# The charge soliton in a one-dimensional array of dots

**Student:** I have a chain of gold nanoparticles on oxidized silicon, and one particle carries an extra electron. Why can't I treat that particle as a single capacitor and forget the others?

**Lecturer:** Because the others are free to change their potentials. Let us fix the premises first and see what follows.

1. The chain is infinite, and its identical islands are numbered by the integer $n$.
2. Neighbouring islands are coupled by a capacitance $C>0$, and each island is coupled to a grounded conductor by a capacitance $C_0>0$. There are no other capacitances.
3. The grounded conductor defines zero potential. No bias and no offset charges are present.
4. The charge on each island is fixed while we compute the potentials, so tunnelling is left out.
5. Far from the extra charge the potential vanishes: $V_n\to0$ as $|n|\to\infty$.

I write $e>0$ for the elementary charge, so an electron carries $-e$. In your chain the islands are the gold particles, and the model takes the silicon under the oxide as the grounded conductor.

**Student:** Then what is the equation for the potentials?

**Lecturer:** The charge $Q_n$ on an island is the sum of the charges on its plates of the three capacitors that meet there:

$$Q_n=C_0V_n+C(V_n-V_{n-1})+C(V_n-V_{n+1}).$$

Put one extra electron on island 0 and leave the others neutral. Then $Q_0=-e$, and $Q_n=0$ for $n\neq0$.

## The shape of the potential

**Student:** If the other islands are neutral, shouldn't their potentials be zero?

**Lecturer:** Neutral means that the plate charges add up to zero. For $n\ne0$ this gives

$$V_{n+1}=\left(2+\frac{C_0}{C}\right)V_n-V_{n-1}.$$

If all islands with $n\neq0$ had zero potential, the equation at $n=1$ would force $V_0=0$ as well. With $V_{-1}=0$ as well, the charge equation at $n=0$ would give $Q_0=0$, which contradicts $Q_0=-e$.

Now try $V_n\propto\lambda^n$ on the right side of the chain. The recurrence becomes

$$\lambda^2-\left(2+\frac{C_0}{C}\right)\lambda+1=0,\qquad\text{or}\qquad \lambda+\frac1\lambda=2+\frac{C_0}{C}.$$

The sum of the roots exceeds 2 and their product is 1. The discriminant is therefore positive, and the roots are two different positive numbers, each the reciprocal of the other. Call the smaller one $\lambda$, so that $0<\lambda<1$.

**Student:** You guessed an exponential form. How do you know you haven't missed a solution?

**Lecturer:** The recurrence fixes every $V_n$ with $n\geq2$ once $V_0$ and $V_1$ are given. The combination $A\lambda^n+B\lambda^{-n}$ can match any $V_0$ and $V_1$, because the two roots differ. It is therefore the general solution for $n\geq0$. The second term grows without bound, so premise 5 requires $B=0$, and then $A=V_0$. The same argument applies to the left side with $n$ replaced by $-n$. Together,

$$V_n=V_0\,\lambda^{|n|}.$$

Define a length $\Lambda>0$, counted in lattice sites, by $\lambda=e^{-1/\Lambda}$. The equation for $\lambda$ then reads $2\cosh(1/\Lambda)=2+C_0/C$, or

$$\boxed{\cosh\frac1\Lambda=1+\frac{C_0}{2C}}$$

**Student:** Can I see from this how the length depends on the capacitances?

**Lecturer:** Use $\cosh x-1=2\sinh^2(x/2)$ with $x=1/\Lambda$. This gives

$$\sinh\frac{1}{2\Lambda}=\frac12\sqrt{\frac{C_0}{C}}.$$

A larger $C/C_0$ makes the right side smaller and $\Lambda$ larger. In the limit $C_0/C\to0$ the hyperbolic sine may be replaced by its argument, so $\Lambda\sqrt{C_0/C}\to1$.

## The height of the potential

**Student:** You still haven't told me $V_0$.

**Lecturer:** The equation at the charged island supplies it. Both neighbours have potential $\lambda V_0$, so

$$-e=(C_0+2C)V_0-2C\lambda V_0 .$$

The equation for $\lambda$ gives $C_0+2C=C(\lambda+1/\lambda)$. Hence

$$-e=C\left(\frac1\lambda-\lambda\right)V_0=2C\sinh\frac1\Lambda\;V_0 .$$

The factor in front of $V_0$ is an effective capacitance. Since $\sinh(1/\Lambda)>0$, we take the positive root in

$$C_{\rm eff}=2C\sinh\frac1\Lambda=2C\sqrt{\left(1+\frac{C_0}{2C}\right)^2-1}=\sqrt{C_0^2+4CC_0}.$$

The potential of the extra electron is therefore

$$\boxed{V_n=-\frac{e}{C_{\rm eff}}\,e^{-|n|/\Lambda},\qquad C_{\rm eff}=\sqrt{C_0^2+4CC_0}}$$

An electron removed from island 0 leaves the charge $+e$ and reverses the sign of every $V_n$.

**Student:** Three capacitors meet at the island. Why isn't the answer $C_0+2C$?

**Lecturer:** That would be the capacitance with both neighbours held at zero potential. Here they follow the charged island part of the way, which reduces the voltage across the two junctions. The two capacitances are related by

$$C_{\rm eff}^2=(C_0+2C)^2-4C^2,$$

so $C_{\rm eff}<C_0+2C$.

**Student:** And where is the charge that balances the electron?

**Lecturer:** On the grounded conductor. Sum the charge equation over all islands. Each junction contributes $C(V_n-V_{n+1})$ at one end and the opposite amount at the other, so the junction terms cancel. What remains is

$$\sum_n C_0V_n=-e .$$

The conductor carries the opposite plate charges, which add up to $+e$ and are spread along the chain in proportion to $e^{-|n|/\Lambda}$.

**Student:** The equations are linear. What entitles you to say "soliton"?

**Lecturer:** A definition. The charge soliton is this localized potential profile together with the electron at its centre. The word claims no nonlinear wave here. Because the islands are identical and the chain is infinite, moving the electron to another island shifts the profile without changing its shape.

## The energy of one soliton

**Student:** Then its energy is $-eV_0=e^2/C_{\rm eff}$?

**Lecturer:** That misses a factor of one half, because $V_0$ builds up during charging. Let the charge on island 0 grow from 0 to $-e$, drawn from the conductor at zero potential. At an intermediate charge $q$ the potential of the island is $q/C_{\rm eff}$. The work is

$$\boxed{E_1=\int_0^{-e}\frac{q}{C_{\rm eff}}\,dq=\frac{e^2}{2C_{\rm eff}}}$$

This is the electrostatic energy relative to the uncharged chain.

**Student:** You looked at one island, but there is a field in every capacitor. Does the energy add up?

**Lecturer:** Let us add it up. The stored energy is

$$U=\frac{C_0}{2}\sum_nV_n^2+\frac C2\sum_n(V_{n+1}-V_n)^2 .$$

The geometric series give

$$\sum_nV_n^2=V_0^2\,\frac{1+\lambda^2}{1-\lambda^2},\qquad
\sum_n(V_{n+1}-V_n)^2=2V_0^2\,\frac{(1-\lambda)^2}{1-\lambda^2}=2V_0^2\,\frac{1-\lambda}{1+\lambda}.$$

From the equation for $\lambda$ we also have $C_0=C(1-\lambda)^2/\lambda$. Insert all three:

$$U=\frac{CV_0^2}{2}\,\frac{1-\lambda}{1+\lambda}\left[\frac{1+\lambda^2}{\lambda}+2\right]
=\frac{CV_0^2}{2}\,\frac{(1-\lambda)(1+\lambda)}{\lambda}=\frac{C_{\rm eff}V_0^2}{2}.$$

With $V_0=-e/C_{\rm eff}$ this is $e^2/(2C_{\rm eff})$, in agreement with the work.

## Two solitons

**Student:** Now I add a second electron, $m$ islands away. Do I have to solve everything again?

**Lecturer:** No. The charge equation is linear, so the potentials add. At each of the two charged islands the potential is

$$V=-\frac{e}{C_{\rm eff}}\left(1+e^{-m/\Lambda}\right).$$

Let both charges grow together, each equal to $-se$ with $s$ running from 0 to 1. The potentials are then $s$ times their final values, and the total work is

$$U_2=2\int_0^1(sV)(-e)\,ds=-eV=\frac{e^2}{C_{\rm eff}}\left(1+e^{-m/\Lambda}\right).$$

Subtract the energies $2E_1=e^2/C_{\rm eff}$ of two isolated solitons. The interaction energy is

$$\boxed{W(m)=\frac{e^2}{C_{\rm eff}}\,e^{-m/\Lambda}}$$

It is positive and falls with distance, so two extra electrons repel each other.

**Student:** Why did the one half survive in $E_1$ but not in $W$?

**Lecturer:** Bring the second electron in after the first is in place. The potential that the first one produces at the second island is already complete, so this part of the work is $-e$ times $V_m$, with no one half. The second electron's own potential still has to build up, and that part gives another $E_1$.

**Student:** And if the second charge is a missing electron?

**Lecturer:** Its charge is $+e$, so the product of the two charges changes sign. The interaction becomes $-W(m)$, an attraction, while each self-energy stays $E_1$.

## Numbers for the chain of gold particles

**Student:** Give me numbers for my chain.

**Lecturer:** We need two capacitances. I take assumed values for a model chain: $C=$ 3 × 10⁻¹⁸ F between neighbouring particles and $C_0=$ 5 × 10⁻¹⁹ F from each particle to the silicon. The results belong to this model.

The soliton length is $\Lambda=$ 2.47 sites, and the potential falls by the factor $\lambda=$ 0.667 from one particle to the next. The effective capacitance is $C_{\rm eff}=$ 2.50 × 10⁻¹⁸ F. One extra electron costs

$E_1=$ 32.0 meV.

**Student:** What would I have found with the neighbours held at zero potential?

**Lecturer:** With $C_0+2C$ in place of $C_{\rm eff}$ you would get 12.3 meV, which is less than half of $E_1$ for these values.

The two energies nearly coincide at large $C_0$ and separate as $C_0$ falls: with free neighbours the energy keeps rising, while with the neighbours held at zero potential it levels off. Both are plotted against $C_0$ with $C$ fixed at 3 × 10⁻¹⁸ F, and the vertical line marks the value of $C_0$ in our model chain.

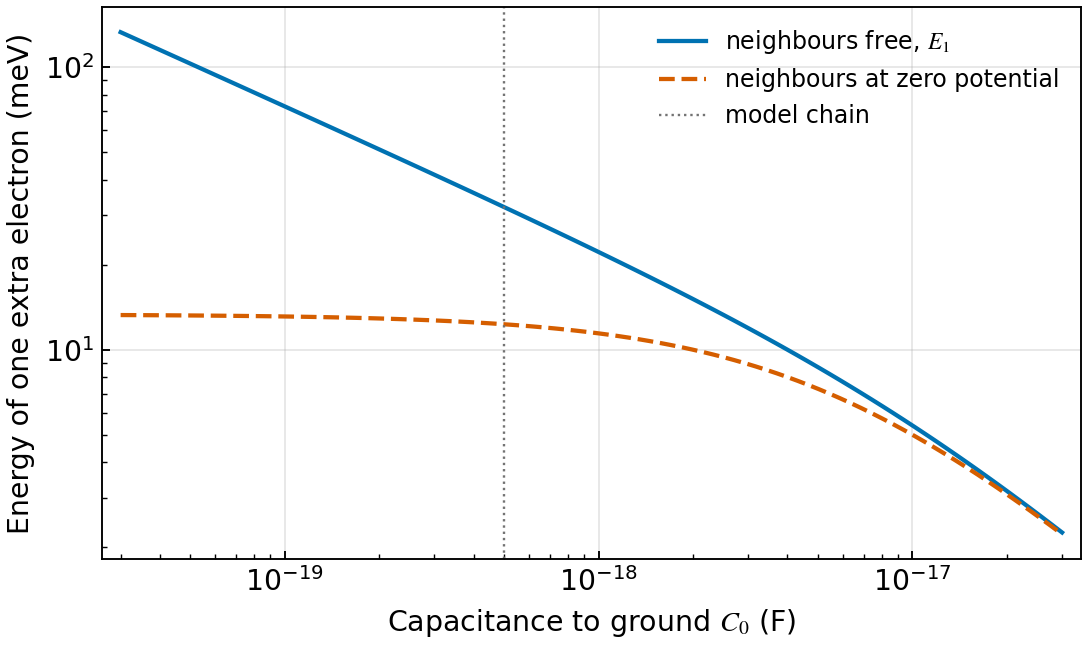

For distances up to three sites, the potential of one soliton and the repulsion between two are:

| Distance in sites | Potential (mV) | Repulsion of two electrons (meV) |
|---|---|---|
| 1 | −42.7 | 42.7 |
| 2 | −28.5 | 28.5 |
| 3 | −19.0 | 19.0 |

**Student:** So two electrons three particles apart cost more than $2E_1$?

**Lecturer:** Yes. Their total energy is $2E_1+W(3)=$ 83.1 meV, compared with 64.1 meV for two electrons infinitely far apart.